Etendue limit on the in-band power of a pulsed EUV source

1. Conventions and claim

I want the largest mean in-band power that a pulsed plasma can send into optics of given etendue when its radiance has a Planck ceiling. Source and receiver lie in vacuum, so the refractive index is 1 at both ends. The spectral radiance L_λ is power per projected area, per solid angle and per wavelength interval, summed over both polarisations. Its ceiling is

B_λ(T) = (2hc²/λ⁵) / [exp(hc/(λk_BT)) − 1],   (1)

with Planck's constant h, the speed of light c and Boltzmann's constant k_B. The temperature T is the parameter of this ceiling; I do not require the plasma to be in equilibrium at T.

The band runs from λ₁ = λ₀ − Δλ/2 to λ₂ = λ₀ + Δλ/2. The source fires at the repetition rate f. Each pulse emits within a window of length τ, with fτ ≤ 1, and the source is dark between windows.

The receiver is a plane area A, which for mask inspection I take to be the illuminated field on the mask. Every point of A accepts the same set of directions, the pupil. With θ the angle from the normal, φ the azimuth and dΩ = sin θ dθ dφ, I define the etendue as

G = ∫∫ cos θ dΩ dA = AΩ⊥,   (2)

where Ω⊥ is the projected solid angle of the pupil. The direction cosines p = sin θ cos φ and q = sin θ sin φ have the Jacobian ∂(p, q)/∂(θ, φ) = sin θ cos θ. Hence dp dq = cos θ dΩ, and Ω⊥ is the area of the pupil in the (p, q) plane. A cone about the normal with half-angle θ₀ is a disc of radius NA = sin θ₀ in that plane, so

G = πA·NA².   (3)

I shall show that the mean in-band power P accepted by the receiver obeys

P ≤ P_max = fτG ∫ B_λ(T) dλ,   (4)

with the integral taken from λ₁ to λ₂. Writing the integral as Δλ times the band mean of the Planck radiance gives

P_max = f τ B_λ(T) Δλ G.   (5)

In (5), B_λ(T) stands for that band mean, which tends to the value at λ₀ as Δλ tends to zero.

2. First derivation: following ray tubes

I enclose the plasma in a surface Σ. My premise is that every ray leaving Σ has L_λ ≤ B_λ(T) during the emission window and L_λ = 0 outside it. Between Σ and the receiver I allow stationary specular mirrors of any smooth shape, stops, and absorbing filters that do not deflect the rays. These elements neither emit in the band nor change the wavelength.

A narrow tube of rays that crosses a surface element dA at the angle θ to its normal, with directions filling dΩ, has the etendue dG = cos θ dA dΩ. By the definition of radiance, the energy that it carries across the element in the time dt and the wavelength interval dλ is

dE = L_λ dG dλ dt.   (6)

I follow each factor of (6) from the source to the receiver.

Free flight. I take the rays that join two surface elements dA₁ and dA₂ a distance R apart. Their normals make the angles θ₁ and θ₂ with the joining line. Seen from the first element, the second fills dΩ₁ = cos θ₂ dA₂/R². Seen from the second, the first fills dΩ₂ = cos θ₁ dA₁/R². Therefore

dG₁ = cos θ₁ dA₁ dΩ₁ = cos θ₁ cos θ₂ dA₁ dA₂/R² = cos θ₂ dA₂ dΩ₂ = dG₂.   (7)

The tube arrives with the etendue with which it left. I have not assumed that θ₁ or θ₂ is small.

Reflection. At a mirror the incident and reflected tubes share the element dA. At each point of that element the law of reflection reverses the normal component of the direction and keeps the two tangential components. This map is a reflection of the sphere of directions, so it preserves the solid angle dΩ and the angle θ to the normal. All three factors of dG are unchanged. The argument holds point by point with the local normal, and so covers curved mirrors.

A path from Σ to the receiver is a succession of flights and reflections. By induction, every tube that completes the path has the same dG at both ends. A stop removes whole tubes and leaves the surviving ones as they were.

Energy. Each mirror or filter passes on a fraction of the incident energy between 0 and 1. The product η of these fractions along a path may depend on the ray, the wavelength and the polarisation, but it satisfies 0 ≤ η ≤ 1. Because the optics are stationary, a given path has a fixed transit time t_d, and an interval dt at the source arrives as an equal interval. The interval dλ is unchanged as well. With primes for the receiver, the balance dE′ = η dE and equation (6) give

L′_λ(t) = η L_λ(t − t_d) ≤ B_λ(T).   (8)

Focusing thus trades area against solid angle and cannot raise the radiance.

Sum over the receiver. I now pick any accepted ray and trace it backwards. Since no element splits or merges rays, it has a single history. Either it starts on Σ and obeys (8), or it starts on a dark surface and carries nothing. In the first case it is lit for at most the time τ per pulse. Different rays may have different delays, but I integrate over time ray by ray, so the delays drop out:

∫ L′_λ dt ≤ τ B_λ(T).

Integrating this over the accepted rays and over the band, I find for the energy per pulse

E = ∫ dλ ∫ dG ∫ L′_λ dt ≤ τG ∫ B_λ(T) dλ.   (9)

The mean power is P = fE, which gives (4) and (5). Equality holds when every accepted ray comes from the source without loss and has the Planck radiance over the whole band and the whole window.

The same argument covers a source too small to fill the receiver. Let G_s be the etendue of the rays that leave Σ and enter the collector. Distinct tubes at the receiver come from distinct tubes at Σ with equal dG, so the lit part of the acceptance has an etendue of at most G_s. Hence

P ≤ f τ B_λ(T) Δλ · min(G, G_s).   (10)

Once G_s has reached G, enlarging the source or the collector leaves this bound unchanged.

3. Second derivation: counting photons in modes

Here I use neither rays nor the conservation of etendue. I treat the light as a wave field, bound the photon number in each mode, and count the modes that the receiver accepts.

Modes in time. Within one emission window I expand the field in a Fourier series with the frequencies ν_j = j/τ, where j is a positive integer. The band has the width Δν = c/λ₁ − c/λ₂. I assume τΔν ≫ 1, and I assume that the response of the optics, apart from a common delay, is constant over a frequency step 1/τ. In this limit I treat each j as a separate channel with the photon energy hν_j and replace a sum over j by τ∫dν.

Modes across the beam. In a plane at the source, and again in the plane of the receiver, I impose periodic boundaries on a square of side D, which I shall let grow without limit. At the wavelength λ = c/ν the allowed plane waves have the direction cosines

(p, q) = (λ/D)(m, l),

with integers m and l and with p² + q² < 1. Each has two polarisations and occupies a cell of area (λ/D)² in the (p, q) plane. I collect the amplitudes of one frequency channel in a column a, scaled so that a†a is the number of photons that cross the plane per pulse; the dagger denotes the conjugate transpose. A mode is any superposition w of these waves with w†w = 1.

The source is described by the coherence matrix C = ⟨aa†⟩, where the brackets denote the average over pulses, normally ordered for a quantised field so that it counts photons. This matrix is Hermitian and non-negative, and the mean photon number in the mode w is w†Cw.

The ceiling per mode. In equilibrium at T, a mode holds n photons with a probability proportional to exp(−nε), where ε = hν/(k_BT). The sum of these weights is the geometric series Z = 1/[1 − exp(−ε)], and the mean number is

n_T = −d(ln Z)/dε = 1/[exp(ε) − 1].   (11)

To convert this to a radiance, I note that one plane wave takes up the area D², the projected solid angle (λ/D)², the time τ and the frequency interval 1/τ. The product of these four is λ². With n_T photons in each of the two polarisations, the radiance per frequency interval is 2hνn_T/λ². Multiplying by |dν/dλ| = c/λ² gives the radiance per wavelength interval,

(2hνn_T/λ²)(c/λ²) = 2hc²n_T/λ⁵ = B_λ(T).   (12)

The Planck value therefore corresponds to n_T photons per mode. My premise for the source is that no mode holds more:

w†Cw ≤ n_T w†w for every w.   (13)

Equivalently, no eigenvalue of C exceeds n_T.

Passage through the optics. I assume linear, stationary optics that add no photons. The amplitudes at the receiver are then a′ = Sa with some matrix S, and their coherence matrix is C′ = SCS†. The optics are passive, so no input gains photons and no eigenvalue of S†S exceeds 1. The matrices S†S and SS† have the same non-zero eigenvalues, so no eigenvalue of SS† exceeds 1 either. For any mode w at the receiver I apply (13) to the column S†w and obtain

w†C′w = (S†w)†C(S†w) ≤ n_T w†SS†w ≤ n_T.   (14)

No passive system, however it mixes the modes, puts more than n_T photons into one of them.

The acceptance. I model the receiver as a pupil that removes the plane waves outside Ω⊥, followed by the field A. For each polarisation I add the surviving waves, each normalised to the modulus 1/D, and take the integral of the squared modulus over A as the accepted photon number. This number is a quadratic form a′†Qa′ with a Hermitian matrix Q. It lies between 0 and a′†a′, so the eigenvalues σ_k of Q lie between 0 and 1. With the normalised eigenvectors w_k of Q and with (14), the mean accepted number in one frequency channel is

N = Tr(QC′) = ∑ σ_k w_k†C′w_k ≤ n_T ∑ σ_k = n_T Tr Q.   (15)

A trace is the same in every orthonormal basis, so I evaluate it with the plane waves. A wave outside the pupil contributes nothing. A wave inside it has the uniform squared modulus 1/D² and contributes A/D². For large D the number of waves inside the pupil, with both polarisations, approaches 2(D/λ)²Ω⊥. Thus

Tr Q = 2(D/λ)²Ω⊥(A/D²) = 2G/λ².   (16)

The auxiliary length D has cancelled. The etendue has appeared as a count of modes, with λ² of it for each mode of one polarisation.

Sum over the band. Each channel delivers at most the energy hν n_T · 2G/λ² per pulse. I sum over the channels and multiply by f:

P ≤ fτG ∫ (2hν³/c²) n_T dν,   (17)

with the integral taken from c/λ₂ to c/λ₁. By (12), the substitution ν = c/λ turns this integral into ∫B_λ(T) dλ from λ₁ to λ₂. This is (4) again, and (5) follows.

4. What each route assumes

Both routes take the ceiling as a premise. Both need a source that is dark outside its windows, and optics that are passive and stationary, emit nothing in the band and keep the wavelength. Both count two polarisations and use the projected solid angle in G. Neither uses the atomic structure of tin or the energy of the driving laser.

The ray route assumes geometrical optics, with one path leading to each accepted ray. Its source premise concerns the radiance summed over polarisations, and it takes formula (1) as given. Any other ceiling could replace B_λ in (8) and (9). It needs no condition on τΔν, and it allows a pupil that varies across the field, because (9) is an integral over whatever set of rays is accepted.

For this route I can give a sufficient condition on the plasma. Suppose that along a ray with path length s the transfer equation is dL_λ/ds = κ(B_loc − L_λ), with an absorption coefficient κ ≥ 0 and a Planck source term B_loc at a local temperature no higher than T. With the optical depth ζ = ∫κ ds, it follows that

d/ds [(B_λ(T) − L_λ) exp(ζ)] = κ(B_λ(T) − B_loc) exp(ζ) ≥ 0.

A ray that enters dark therefore stays below the ceiling, whatever the thickness of the plasma.

The ray route also admits a ceiling that varies in time: the time integral of the ceiling then replaces τB_λ(T) in (9). For a Gaussian time profile, with B_λ(T) its peak, τ must be taken as √(π/(4 ln 2)) = 1.06 times the full width at half maximum.

The mode route assumes linear wave optics, the limit τΔν ≫ 1 with an optical response constant over 1/τ, and the model of pupil and field that defines Q. It admits diffraction, interference and beam splitters, since all of these are contained in S. It obtains the Planck function from the Boltzmann weights and the mode count. It does not require G ≫ λ², because (16) holds whatever the individual σ_k are. If the receiver takes a single polarisation, the trace and the bound are halved.

In return, the mode route needs the ceiling for every superposition of waves. To see why, I take two plane waves that each hold n_T photons and are locked in phase, so that all four entries of their coherence matrix equal n_T. Its eigenvalues are 2n_T and 0. A lossless combiner with the output (a₁ + a₂)/√2 then puts 2n_T photons into one mode. A ceiling on each plane wave separately is thus too weak to give (14), and (13) excludes this source.

Neither set of premises contains the other. A fully polarised beam of radiance B_λ(T) meets the source premise of the ray route, but it has 2n_T photons per occupied mode and violates (13). Optics that merge two paths are allowed in the mode route and excluded from the ray route.

5. A model tin source for mask inspection

I take f = 10 kHz and a band at λ₀ = 13.5 nm with the relative width Δλ/λ₀ = 0.02, so that Δλ = 0.270 nm. For the model I assume a ceiling with k_BT = 30 eV, an emission time τ = 10 ns, and a square field of side 100 µm illuminated with NA = 0.1. The results below belong to this model and are not properties of tin.

Equation (3) gives G = 3.14 × 10⁻⁴ mm² sr. At the band centre the photon energy is 91.8 eV, so ε = 3.06 and n_T = 0.0491. Numerical integration of (1) gives a band mean that exceeds the centre value by the fraction 3.8 × 10⁻⁵. The in-band radiance during the pulse is at most 3.52 × 10⁶ W/(mm² sr). With the duty factor fτ = 1.00 × 10⁻⁴, its time average is at most 352 W/(mm² sr). The ray result (5) is then

P_max = 110.7 mW,

or 11.1 µJ per pulse.

In the mode picture, with values at the band centre, the receiver accepts 2G/λ₀² = 3.45 × 10⁶ modes per frequency channel, and the pulse contains τΔν = 4.44 × 10⁶ channels, which meets the premise τΔν ≫ 1. With n_T photons in each mode, at most 7.52 × 10¹¹ photons arrive per pulse. The frequency integral (17) gives 110.7 mW, in agreement with the ray result.

To apply (10), I model the plasma as a sphere of diameter d. It presents the projected area πd²/4 in every direction, so a collector that takes the directions within a solid angle Ω_c receives G_s = (πd²/4)Ω_c. For an assumed Ω_c = 1 sr, G_s reaches G at d = √(4G/(πΩ_c)) = 20 µm. A larger sphere with an assumed diameter of 50 µm, radiating at the ceiling, emits a mean in-band power of 8.69 W into all directions. The receiver can accept at most the fraction G/(π²d²) of it, which is 1.27 %.

Finally I invert the bound for a required power P_req, using the band-centre value of B_λ. The occupation must reach n_req = P_req λ₀⁵/(2hc² fτΔλG), and by (11) this requires

k_BT ≥ (hc/λ₀) / ln(1 + 1/n_req).   (18)

For P_req = 0.5 W at the same f, τ and G, I find n_req = 0.222 and k_BT ≥ 53.8 eV. If the ceiling stays at 30 eV and τ and G are kept, the same power requires a repetition rate of at least 45.2 kHz.

The inversion (18) amounts to finding where the bound (5) crosses the required power, so I plot P_max against k_BT for f = 10 kHz, 20 kHz and 50 kHz, keeping the band, τ = 10 ns and G = 3.14 × 10⁻⁴ mm² sr fixed. The bound rises steeply at low temperature and more slowly at high temperature, while a higher repetition rate lifts the whole curve in proportion. The lowest curve reaches P_req = 0.5 W only at 53.8 eV, and at the model ceiling of 30 eV only the highest curve lies above P_req.

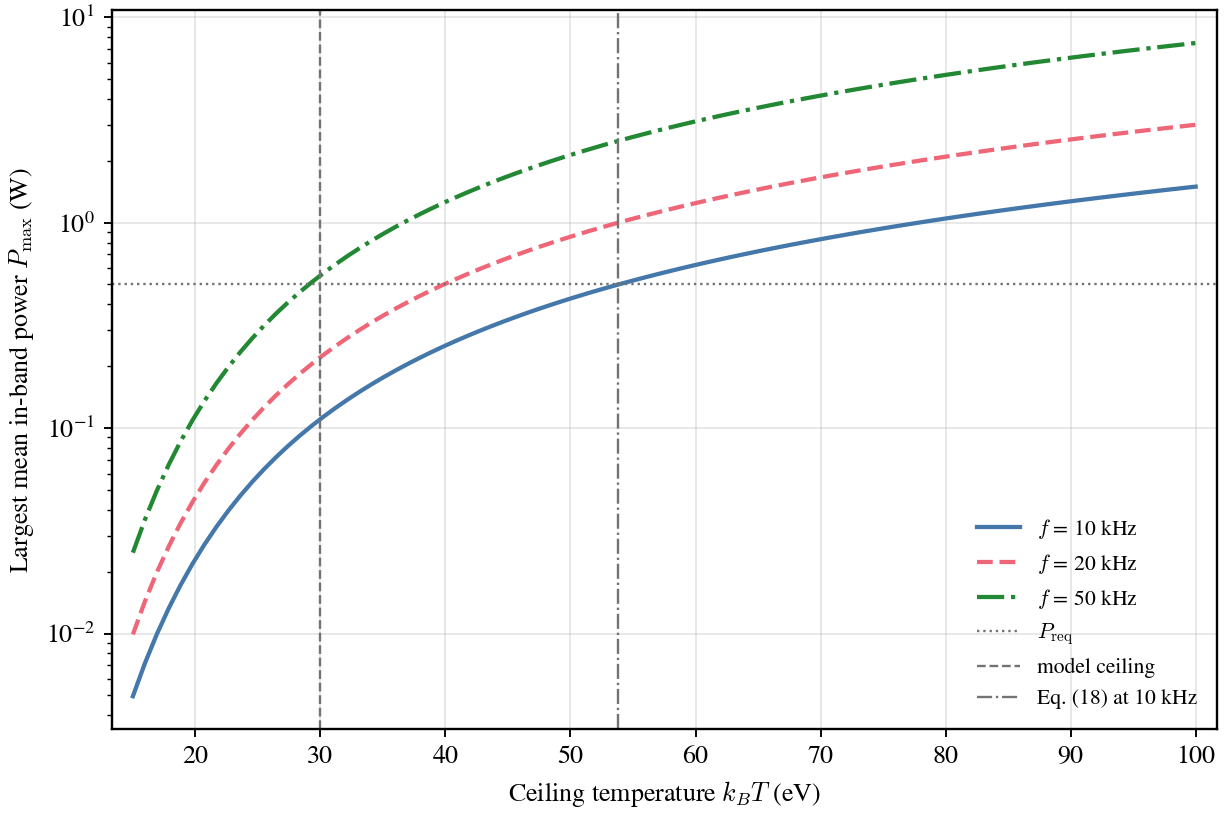

